# Pump-purge penalty for plasma abatement after the vacuum pump

## System and conventions

An etcher emits a steady gas stream that contains a target species A, here CHF₃. The stream passes through a foreline and a vacuum pump, and the pump adds a purge gas that contains no A. A plasma reactor destroys A at one of two positions: in the foreline (index "pre") or behind the pump (index "post"). All of the purge joins the stream between these positions, and the pump neither retains nor destroys A.

Flows are counted in molecules per second. $Q_\mathrm{process}$ is the whole foreline flow, including any reagent added for abatement, and $Q_\mathrm{purge}$ is the purge flow. In a reactor, $Q$ is the total flow, $F$ the flow of A, and $x=F/Q$ its mole fraction. Everything other than A is called the carrier. Standard cubic centimetres per minute (sccm) and standard litres per minute (slm) refer to an ideal gas at $T_0$ = 273.15 K and $p_0$ = 1 atm.

$P$ is the power absorbed by the plasma. The destruction efficiency $\eta$ and the logarithmic removal $\Lambda$ are defined from the flows of A into and out of the reactor:

$$\eta=1-\frac{F_\mathrm{out}}{F_\mathrm{in}},\qquad \Lambda=\ln\frac{1}{1-\eta}.$$

A running reactor has $0<\eta<1$.

## Problem 1: Separate dilution from destruction

(a) Convert 1 sccm to a molecular flow, and find the power that supplies 1 eV to each molecule of this flow.

(b) Let the reactor leave the total flow unchanged. Find the mole fraction of A at each reactor inlet and in the final exhaust. What efficiency would be inferred by comparing the exhaust mole fraction with the untreated foreline value?

**Solution.** (a) By the ideal gas law, a standard volume flow $\dot V$ carries $Q=p_0\dot V/(k_BT_0)$ molecules per unit time. One sccm is therefore 4.48 × 10¹⁷ molecules per second, and 1 eV for each of them takes 0.0717 W.

(b) Define the dilution factor

$$D=1+\frac{Q_\mathrm{purge}}{Q_\mathrm{process}}. \tag{1}$$

The same flow $F_\mathrm{in}$ reaches the reactor in either position, so the inlet mole fractions are

$$x_\mathrm{pre}=\frac{F_\mathrm{in}}{Q_\mathrm{process}},\qquad x_\mathrm{post}=\frac{F_\mathrm{in}}{Q_\mathrm{process}+Q_\mathrm{purge}}=\frac{x_\mathrm{pre}}{D}.$$

In both arrangements the final exhaust carries $(1-\eta)F_\mathrm{in}$ in a total flow $DQ_\mathrm{process}$. Its mole fraction is $x_\mathrm{exh}=(1-\eta)x_\mathrm{pre}/D$, and the apparent efficiency is

$$\eta_\mathrm{app}=1-\frac{x_\mathrm{exh}}{x_\mathrm{pre}}=1-\frac{1-\eta}{D}. \tag{2}$$

With the plasma off, Eq. (2) gives $1-1/D$ although the emitted flow of A is unchanged. The two positions will therefore be compared at equal $\eta$, which means equal emission of A.

## Problem 2: Find the energy constant

Adopt the following model, with electron density $n_e$ and total gas density $n$.

1. Electron collisions destroy A at the rate $k_d\,n_e\,xn$ per unit volume. The reagent converts the fragments to products, and A does not re-form.
2. The absorbed power goes to the electrons, which pass it to the gas in the same volume element at the rate $L\,n_e n$ per unit volume. The coefficient $L$ is the sum, over collision processes, of rate coefficient times energy transferred, weighted by the carrier composition.
3. A is dilute: its contributions to the electron energy loss and to changes in total flow are dropped.
4. The coefficients $k_d$ and $L$ are uniform within a reactor and independent of power, flow and $x$.

How many molecules of A are destroyed per second in a volume element that absorbs the power $dP$?

**Solution.** In a volume $dV$, the destruction rate $d\dot N$ and the absorbed power are

$$d\dot N=k_d\,n_e\,xn\,dV,\qquad dP=L\,n_e n\,dV.$$

Dividing one by the other removes $n_e$, $n$ and $dV$:

$$d\dot N=\frac{x}{w}\,dP,\qquad w\equiv\frac{L}{k_d}. \tag{3}$$

Since $L$ has the unit J m³/s and $k_d$ the unit m³/s, the constant $w$ is an energy. Equation (3) says that a unit of absorbed energy destroys $x/w$ molecules of A. The factor $x$ appears because the electrons lose energy to the whole gas, while destruction requires a collision with A.

Both coefficients are averages over the electron energy distribution, and $L$ also depends on the carrier composition. The two reactors are therefore given separate constants, $w_\mathrm{pre}$ and $w_\mathrm{post}$.

## Problem 3: Integrate along the reactor

Assume plug flow: the gas is uniform over each cross-section and does not mix along the axis. Find the power needed for an efficiency $\eta$, and interpret $w$.

**Solution.** Let $P'$ be the power absorbed between the inlet and a given cross-section. In the next slice the flow of A falls by $d\dot N$. With $F=Qx$ and constant $Q$, Eq. (3) becomes

$$Q\,dx=-\frac{x}{w}\,dP'.$$

Separate the variables and integrate from $P'=0$ to $P'=P$:

$$\ln\frac{x_\mathrm{out}}{x_\mathrm{in}}=-\frac{P}{Qw}.$$

At constant $Q$ the ratio $x_\mathrm{out}/x_\mathrm{in}$ equals $1-\eta$, so

$$1-\eta=\exp\left(-\frac{P}{Qw}\right),\qquad P=Qw\ln\frac{1}{1-\eta}. \tag{4}$$

The quotient $P/Q$ is the energy absorbed per molecule of total gas. Thus $w$ is the energy per molecule of total gas that lowers the flow of A by a factor $e$. Each further factor of ten in removal costs the same additional power, $Qw\ln 10$.

The axial distribution of the power does not enter Eq. (4). Reactor volume and gas density also cancel at fixed $w$, as a uniform reactor of volume $V$ shows. Its residence time is $\tau=nV/Q$, its electron density is $n_e=P/(LnV)$, and the decay exponent is $k_dn_e\tau=P/(Qw)$. A larger volume at the same power lengthens $\tau$ and lowers $n_e$ by the same factor.

## Problem 4: Count the energy per destroyed molecule

Find the absorbed energy $E_A$ per molecule of A destroyed, and give a lower bound for it.

**Solution.** The reactor destroys $\eta Qx_\mathrm{in}$ molecules per second. Dividing Eq. (4) by this rate gives

$$E_A=\frac{w}{x_\mathrm{in}}\,\frac{\Lambda}{\eta}. \tag{5}$$

The logarithmic removal satisfies

$$\Lambda=\int_0^\eta\frac{du}{1-u}>\eta,$$

because the integrand exceeds 1 for $0<u<1$. Hence $E_A>w/x_\mathrm{in}$, and the bound is approached as $\eta\to0$. At fixed $w$ and $\eta$, diluting the feed by a factor $D$ multiplies the energy per destroyed molecule by $D$.

## Problem 5: Derive the pump-purge penalty

(a) Find the power at each position and the ratio $R=P_\mathrm{post}/P_\mathrm{pre}$ at equal $\eta$. When does the post-pump reactor need less power?

(b) What efficiency results if the post-pump reactor receives the power $P_\mathrm{pre}$?

(c) Does $R$ change if both reactors are perfectly stirred?

**Solution.** (a) Insert the total flow at each position into Eq. (4):

$$P_\mathrm{pre}=Q_\mathrm{process}\,w_\mathrm{pre}\ln\frac{1}{1-\eta},$$

$$\boxed{P_\mathrm{post}=(Q_\mathrm{process}+Q_\mathrm{purge})\,w_\mathrm{post}\ln\frac{1}{1-\eta}} \tag{6}$$

At equal $\eta$ the logarithms cancel:

$$\boxed{R=\frac{P_\mathrm{post}}{P_\mathrm{pre}}=\left(1+\frac{Q_\mathrm{purge}}{Q_\mathrm{process}}\right)\frac{w_\mathrm{post}}{w_\mathrm{pre}}} \tag{7}$$

These results hold for steady plug flow under the four premises of Problem 2. The first factor in Eq. (7) is the dilution factor $D$, and the second compares the two plasmas. The post-pump reactor needs less power if and only if $w_\mathrm{post}<w_\mathrm{pre}/D$.

At fixed $w_\mathrm{post}$, each added unit of purge flow costs the power $w_\mathrm{post}\Lambda$. A power limit $P_\mathrm{max}$ therefore restricts the purge to

$$Q_\mathrm{purge}\le\frac{P_\mathrm{max}}{w_\mathrm{post}\Lambda}-Q_\mathrm{process}. \tag{8}$$

(b) The product $Qw$ is $R$ times as large behind the pump as in the foreline. At equal power the exponent in Eq. (4) is divided by $R$, so

$$1-\eta_\mathrm{post}=(1-\eta_\mathrm{pre})^{1/R}. \tag{9}$$

(c) In a perfectly stirred reactor the mole fraction equals $x_\mathrm{out}$ throughout. Equation (3) then gives the balance $Q(x_\mathrm{in}-x_\mathrm{out})=x_\mathrm{out}P/w$, from which

$$P=Qw\,\frac{\eta}{1-\eta}.$$

The power is again $Qw$ times a function of $\eta$. That function cancels between two stirred reactors at equal efficiency, and Eq. (7) is unchanged.

## Problem 6: Make "dilute" quantitative

Return to plug flow and drop premise 3. Let A have the energy-loss coefficient $bL$, and let each destroyed molecule add a net number $\nu$ of molecules to the stream. All other species, products included, have the coefficient $L$, and $k_d$, $L$ and $b$ are constant. Find the correction to Eqs. (4) and (7).

**Solution.** Let $Q$ now denote the total flow at the inlet. Where the flow of A has fallen to $F$, the carrier flow is

$$Q_c=Q+\nu(F_\mathrm{in}-F)-F.$$

With carrier density $n_c$ and target density $n_A$, a slice absorbs $dP'=Ln_e(n_c+bn_A)\,dV$ and changes the target flow by $dF=-k_dn_en_A\,dV$. All species move at the same velocity, so $n_c/n_A=Q_c/F$ and

$$-\frac{dP'}{dF}=w\,\frac{Q_c+bF}{F}=w\left[\frac{Q+\nu F_\mathrm{in}}{F}+b-1-\nu\right].$$

Integration between $(1-\eta)F_\mathrm{in}$ and $F_\mathrm{in}$ gives

$$P=w\left[(Q+\nu F_\mathrm{in})\Lambda+(b-1-\nu)\,\eta F_\mathrm{in}\right].$$

With $x_\mathrm{in}=F_\mathrm{in}/Q$ this takes the form

$$P=Qw\Lambda\,(1+\delta),\qquad \delta=x_\mathrm{in}\left[\nu\left(1-\frac{\eta}{\Lambda}\right)+(b-1)\frac{\eta}{\Lambda}\right]. \tag{10}$$

Problem 4 showed that $0<\eta/\Lambda<1$, so the bracket is a weighted mean of $\nu$ and $b-1$. It follows that

$$|\delta|\le x_\mathrm{in}\max(|\nu|,\,|b-1|).$$

Within this model, the dilute limit is the condition that the right-hand side be much smaller than 1. The corrected power ratio is

$$R'=R\,\frac{1+\delta_\mathrm{post}}{1+\delta_\mathrm{pre}}. \tag{11}$$

If $b$ and $\nu$ are the same at both positions, then $\delta_\mathrm{post}=\delta_\mathrm{pre}/D$.

## Problem 7: Treat the CHF₃ and argon exhaust of an oxide etcher

An oxide etcher emits 10 sccm of CHF₃ and 460 sccm of argon. Ahead of both reactor positions, 20 sccm of water vapour and 10 sccm of oxygen are added as reagents. The pump adds 20 slm of nitrogen, and the required efficiency is $\eta$ = 0.95.

Use plug flow with the assumed energy constants $w_\mathrm{pre}$ = 4 eV and $w_\mathrm{post}$ = 6 eV. The powers and ratios that follow from these constants are results of the model.

(a) Find both powers in the dilute limit, their ratio, and the energies per destroyed molecule.

(b) Find the true and apparent efficiencies if the post-pump reactor receives the pre-pump power.

(c) Find the largest purge compatible with a post-pump power limit of 5 kW. Tabulate $P_\mathrm{post}$ for several purge flows, adding the assumed alternatives $w_\mathrm{post}$ = 2 eV and 10 eV.

(d) Evaluate the finite-concentration correction for an assumed $b$ = 5 at both positions and the assumed net reaction

$$\mathrm{CHF_3+H_2O+\tfrac12\,O_2\rightarrow CO_2+3\,HF}.$$

**Solution.** (a) The foreline flow totals 500 sccm, or 2.24 × 10²⁰ molecules per second. Behind the pump it is 9.18 × 10²¹ molecules per second, so $D$ = 41. The CHF₃ mole fraction falls from 2 % to 0.0488 % by dilution. The required logarithmic removal is $\Lambda$ = 3.00.

Equations (4) and (6) give $P_\mathrm{pre}$ = 430 W and $P_\mathrm{post}$ = 26.4 kW. Their ratio is $R$ = 61.5, the product of the dilution factor 41 and the ratio of energy constants 1.5.

By Eq. (5), each destroyed CHF₃ molecule costs 631 eV in the foreline and 38.8 keV behind the pump. To match the foreline power, $w_\mathrm{post}$ would have to fall to 0.0976 eV.

(b) With 430 W behind the pump, Eq. (9) gives a true efficiency of 4.75 %. Equation (2) gives an apparent efficiency of 97.7 % for the same operating point, and 97.6 % with the plasma off. Both apparent values exceed the required efficiency, while most of the CHF₃ leaves untreated.

(c) Each slm of purge costs 1.29 kW. By Eq. (8), the limit of 5 kW allows a purge of at most 3.38 slm. Equation (6), with $w_\mathrm{post}$ held fixed in each column, gives the following post-pump powers in kW.

| Purge (slm) | $D$ | $w_\mathrm{post}$ = 2 eV | $w_\mathrm{post}$ = 6 eV | $w_\mathrm{post}$ = 10 eV |
|---|---|---|---|---|
| 5 | 11 | 2.36 | 7.09 | 11.8 |
| 10 | 21 | 4.51 | 13.5 | 22.6 |
| 20 | 41 | 8.81 | 26.4 | 44.1 |
| 40 | 81 | 17.4 | 52.2 | 87.0 |

The smallest entry is 5.50 times $P_\mathrm{pre}$, although its energy constant is lower than $w_\mathrm{pre}$.

The purge flow is varied continuously in the plot, which shows $P_\mathrm{post}$ from Eq. (6) for the three assumed energy constants at $\eta$ = 0.95 and $Q_\mathrm{process}$ = 500 sccm. The power is nearly constant while the purge is much smaller than the process flow and grows in proportion to the purge once it is much larger; for $w_\mathrm{post}$ = 6 eV it reaches the limit of 5 kW at 3.38 slm. Only the curve for 2 eV falls below the foreline power of 430 W, and only for a purge of less than 0.5 slm.

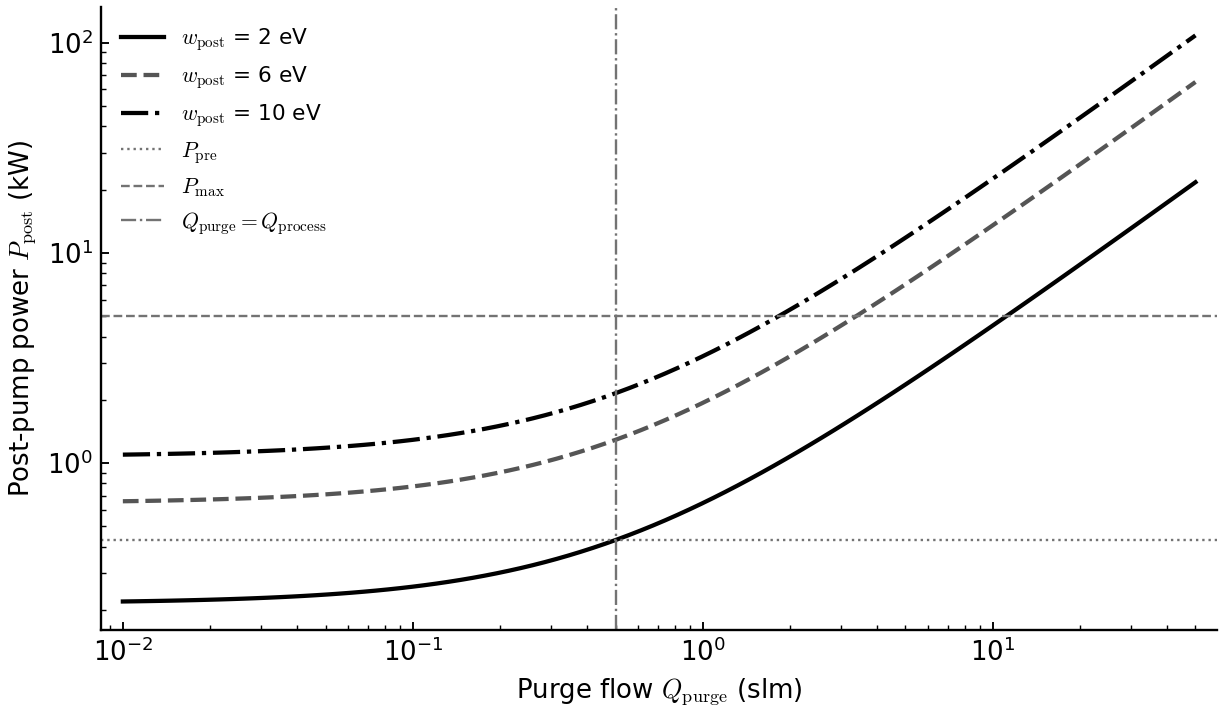

(d) The reaction turns $5/2$ molecules into 4, so $\nu=3/2$, and both reagent flows exceed what it consumes. Equation (10) gives $\delta_\mathrm{pre}$ = 4.59 % and $\delta_\mathrm{post}$ = 0.112 %. The corrected powers are 450 W and 26.5 kW. By Eq. (11), the model's post-pump reactor needs $R'$ = 58.9 times the foreline power for the same CHF₃ emission, compared with $R$ = 61.5 in the dilute limit.